# London's formula for a model N₂–CO₂ pair: a wrong attempt and its repair

**The first calculation in these notes is wrong.** It puts a polarisability volume where the SI polarisability belongs. Equations (4) and (5), and the numbers drawn from them, are not to be used.

## Premises

I work in SI and write $\kappa=4\pi\varepsilon_0$, which has the unit C² J⁻¹ m⁻¹. Partner A stands for N₂ and partner B for CO₂. In my model each has clamped nuclei, a non-degenerate ground state and no permanent dipole. By an isotropic pair I mean that the two orientations are averaged independently and with uniform weight.

I take the charge clouds as non-overlapping and the interaction as instantaneous. I keep the dipole–dipole term and treat it in second-order perturbation theory. At separation $R$ the dispersion energy $E=-C_6/R^6$ then defines $C_6$.

The following parameters are assumed round values, so every numerical result belongs to the model and not to the real molecules.

| Partner | Assumed polarisability volume $\alpha'$ (Å³) | Assumed mean excitation energy $U$ (eV) |
|---|---|---|
| A | 1.7 | 16 |
| B | 2.6 | 14 |

I evaluate the energy at $R$ = 0.6 nm.

## The attempt (wrong)

With $z$ along the line of centres and $\boldsymbol\mu$ the dipole operator of a partner, the coupling is

$$V=\frac{1}{\kappa R^3}\sum_{i=x,y,z}t_i\,\mu_i^A\mu_i^B,\qquad (t_x,t_y,t_z)=(1,1,-2).\tag{1}$$

Without permanent dipoles, $V$ connects the ground state to states in which both partners are excited. Let $\Delta_m$ be the excitation energies of a partner and $\boldsymbol\mu_{0m}$ its transition dipoles. The orientation average of $\mu_{0m,i}\,\mu_{0m,j}^*$ is $\delta_{ij}|\boldsymbol\mu_{0m}|^2/3$. The cross terms of $|V|^2$ therefore vanish, and the diagonal terms give the factor $(1+1+4)/9=2/3$:

$$C_6=\frac{2}{3\kappa^2}\sum_{m,n\neq0}\frac{|\boldsymbol\mu^A_{0m}|^2\,|\boldsymbol\mu^B_{0n}|^2}{\Delta^A_m+\Delta^B_n}.\tag{2}$$

The Unsöld closure is my next premise: I replace every $\Delta^A_m$ by $U_A$ and every $\Delta^B_n$ by $U_B$. The denominator leaves the sum, and completeness of the states gives

$$C_6=\frac{2}{3\kappa^2}\,\frac{S_AS_B}{U_A+U_B},\qquad S=\sum_{m\neq0}|\boldsymbol\mu_{0m}|^2=\langle0|\boldsymbol\mu^2|0\rangle.\tag{3}$$

To eliminate $S$, I use the closure relation in the form "polarisability equals $2S/(3U)$" and take the polarisability from my table:

$$S=\tfrac32\,\alpha' U\qquad\textbf{(wrong)}.\tag{4}$$

Substitution in (3) gives

$$C_6^{\rm wrong}=\frac{3}{2\kappa^2}\,\alpha'_A\alpha'_B\,\frac{U_AU_B}{U_A+U_B}\qquad\textbf{(wrong)}.\tag{5}$$

I insert the SI numerical values, attach the unit I expect, and obtain the wrong coefficient 6.41 × 10⁻⁵⁸ J m⁶. The corresponding wrong energy is −8.57 × 10¹⁶ eV.

## The symptom

The result is attractive, falls as $R^{-6}$ and is symmetric in A and B, so none of these properties exposes the fault. Its size does.

Under the closure, every state mixed into the ground state lies $U_A+U_B$ above it. The second-order energy is the sum of the squared matrix elements of $V$ divided by $-(U_A+U_B)$. The squared norm $w$ of the first-order correction to the wavefunction is the same sum divided by $(U_A+U_B)^2$. Hence

$$w=\frac{|E|}{U_A+U_B},$$

and the perturbation treatment presupposes $w\ll1$. My wrong energy gives $w$ = 2.86 × 10¹⁵, which contradicts the premise from which I calculated it.

I then restore the units that I had dropped. The product of two volumes and an energy in (5) already has the unit J m⁶. The further factor $\kappa^{-2}$ turns this into J³ m⁸ C⁻⁴. Expression (5) cannot be a dispersion coefficient for any choice of the parameters.

## The faulty line

Equation (3) passes the unit test: $S$ is a squared dipole, in C² m², so $S_AS_B/[\kappa^2(U_A+U_B)]$ is in J m⁶. Equation (4) fails it, with C² m² on the left and J m³ on the right. **The faulty line is (4).**

The fault shows for a single molecule. I define $\ell=\sqrt S/e$, the displacement of one elementary charge $e$ that would produce the root-mean-square dipole. Reading the SI number from (4) as C² m² gives $\ell_A$ = 1.60 × 10⁻⁵ m, which is 2.66 × 10⁴ times the separation of the pair.

I had used one word for two quantities. The SI polarisability $\alpha$ is the induced dipole per unit field, in C² m² J⁻¹. The polarisability volume is

$$\alpha'=\frac{\alpha}{\kappa},$$

in m³. The closure relation concerns $\alpha$, and I fed it $\alpha'$.

## The mended derivation

Equations (1) to (3) stand, and I now derive the relation for $S$. A uniform static field $F$ along $z$ adds $-\mu_zF$ to the Hamiltonian of one partner. The second-order shift is

$$-F^2\sum_{m\neq0}\frac{|\mu_{0m,z}|^2}{\Delta_m}=-\tfrac12\,\alpha_{zz}F^2.$$

Averaging over orientations, and making the same replacement $\Delta_m\to U$ as in the pair sum, I get

$$\alpha=\frac23\sum_{m\neq0}\frac{|\boldsymbol\mu_{0m}|^2}{\Delta_m}\;\to\;\frac{2S}{3U},\qquad S=\tfrac32\,\alpha U=\tfrac32\,\kappa\,\alpha' U.\tag{6}$$

Each partner thus supplies one factor $\kappa$ that (4) lacked, and together they cancel the $\kappa^{-2}$ in (3). The numerical factor is $\tfrac23\cdot\tfrac32\cdot\tfrac32=\tfrac32$, and I reach London's formula:

$$\boxed{C_6=\frac32\,\frac{\alpha_A\alpha_B}{(4\pi\varepsilon_0)^2}\,\frac{U_AU_B}{U_A+U_B}=\frac32\,\alpha'_A\alpha'_B\,\frac{U_AU_B}{U_A+U_B}}\tag{7}$$

For like partners $U_AU_B/(U_A+U_B)=U/2$, so

$$C_6=\tfrac34\,\alpha'^2U.\tag{8}$$

These results rest on the premises stated at the start and on the use of one $U$ per partner in both sums, (2) and (6).

### A check without perturbation theory

I represent each partner by an isotropic oscillator of charge $q$, mass $M$ and frequency $\omega$, so that $\alpha=q^2/(M\omega^2)$ and $U=\hbar\omega$. The dipole connects its ground state to a single excited level, so the closure changes nothing and (7) has to emerge.

With the coupling (1), the squared normal-mode energies along axis $i$ are the eigenvalues of

$$\begin{pmatrix}U_A^2&t_i\,g\,U_AU_B\\ t_i\,g\,U_AU_B&U_B^2\end{pmatrix},\qquad g=\frac{\sqrt{\alpha_A\alpha_B}}{\kappa R^3}=\frac{\sqrt{\alpha'_A\alpha'_B}}{R^3}.$$

All modes are stable for $g<1/2$. The square of the sum of the two mode energies is the trace plus twice the square root of the determinant. The zero-point energy therefore shifts by

$$E_{\rm osc}=\frac12\sum_i\left[\sqrt{U_A^2+U_B^2+2U_AU_B\sqrt{1-t_i^2g^2}}-U_A-U_B\right].$$

To order $g^2$, each axis contributes $-t_i^2g^2U_AU_B/[4(U_A+U_B)]$. Since $\sum_it_i^2=6$, the total is $-C_6/R^6$ with $C_6$ given by (7). For my parameters $g$ = 0.00973, and the unexpanded shift is −1.0611 meV, against −1.0610 meV from (7).

## The size of the error

The model's SI polarisabilities are $\alpha_A$ = 1.89 × 10⁻⁴⁰ C² m² J⁻¹ and $\alpha_B$ = 2.89 × 10⁻⁴⁰ C² m² J⁻¹. Both forms of (7) give $C_6$ = 49.5 eV Å⁶.

| Quantity | Wrong attempt (SI number, expected unit attached) | Mended |
|---|---|---|
| $C_6$ (J m⁶) | 6.41 × 10⁻⁵⁸ | 7.93 × 10⁻⁷⁸ |
| $E$ (eV) | −8.57 × 10¹⁶ | −0.00106 |
| $w$ | 2.86 × 10¹⁵ | 3.54 × 10⁻⁵ |
| $\ell_A$ (m) | 1.60 × 10⁻⁵ | 1.68 × 10⁻¹⁰ |

The mended $w$ satisfies $w\ll1$, and the mended $\ell_A$ is smaller than $R$.

The squared norm $w$ of the first-order correction is plotted against $R$ on logarithmic axes for both calculations, with my assumed $\alpha'$ and $U$ held fixed. Both lines fall as $R^{-6}$, so their slope does not expose the fault. The mended line lies far below $w=1$ over the whole range shown, whereas the wrong one comes down to $w=1$ only at $R$ = 226 nm.

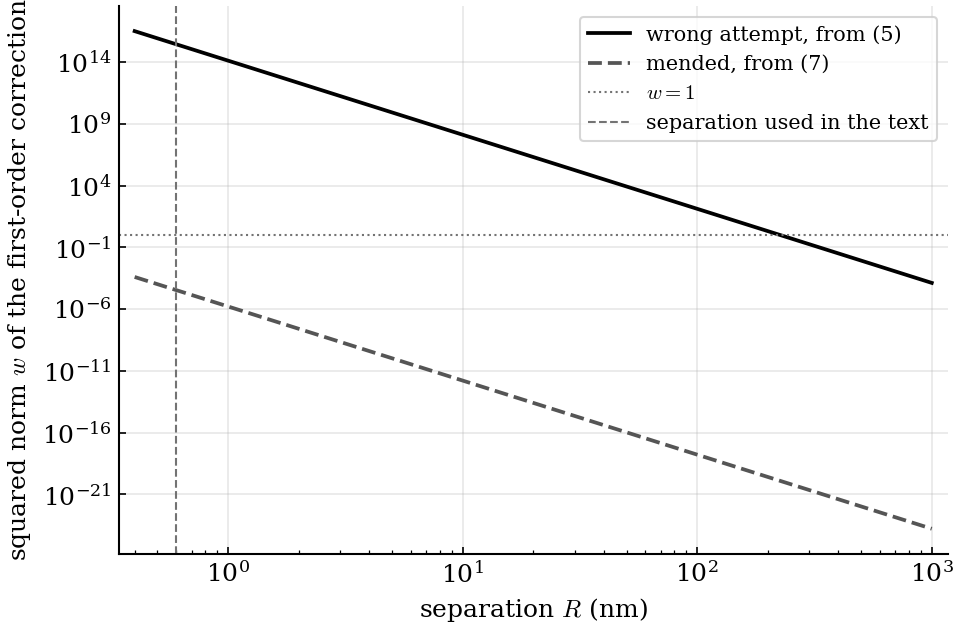

Dividing (5) by (7) gives $C_6^{\rm wrong}/C_6=\kappa^{-2}$, whatever the polarisabilities and excitation energies. In SI numbers my attempt is too large by a factor of 8.08 × 10¹⁹. The reverse slip, putting SI polarisabilities into the volume form of (7), multiplies the correct number by 1.24 × 10⁻²⁰.

Two further checks would have missed the fault. In atomic units $\kappa=e^2/(E_ha_0)$, with $E_h$ the hartree and $a_0$ the bohr, has the numerical value 1. There (5) and (7) both give the number 82.8.

The common factor also cancels from ratios of coefficients. Equation (8) gives 34.7 eV Å⁶ for the model N₂ pair and 71.0 eV Å⁶ for the model CO₂ pair. The ratio

$$\frac{C_6^{AB}}{\sqrt{C_6^{AA}C_6^{BB}}}=\frac{2\sqrt{U_AU_B}}{U_A+U_B}$$

equals 0.9978 whether I calculate all three coefficients from the wrong equation (5) or from the mended equation (7).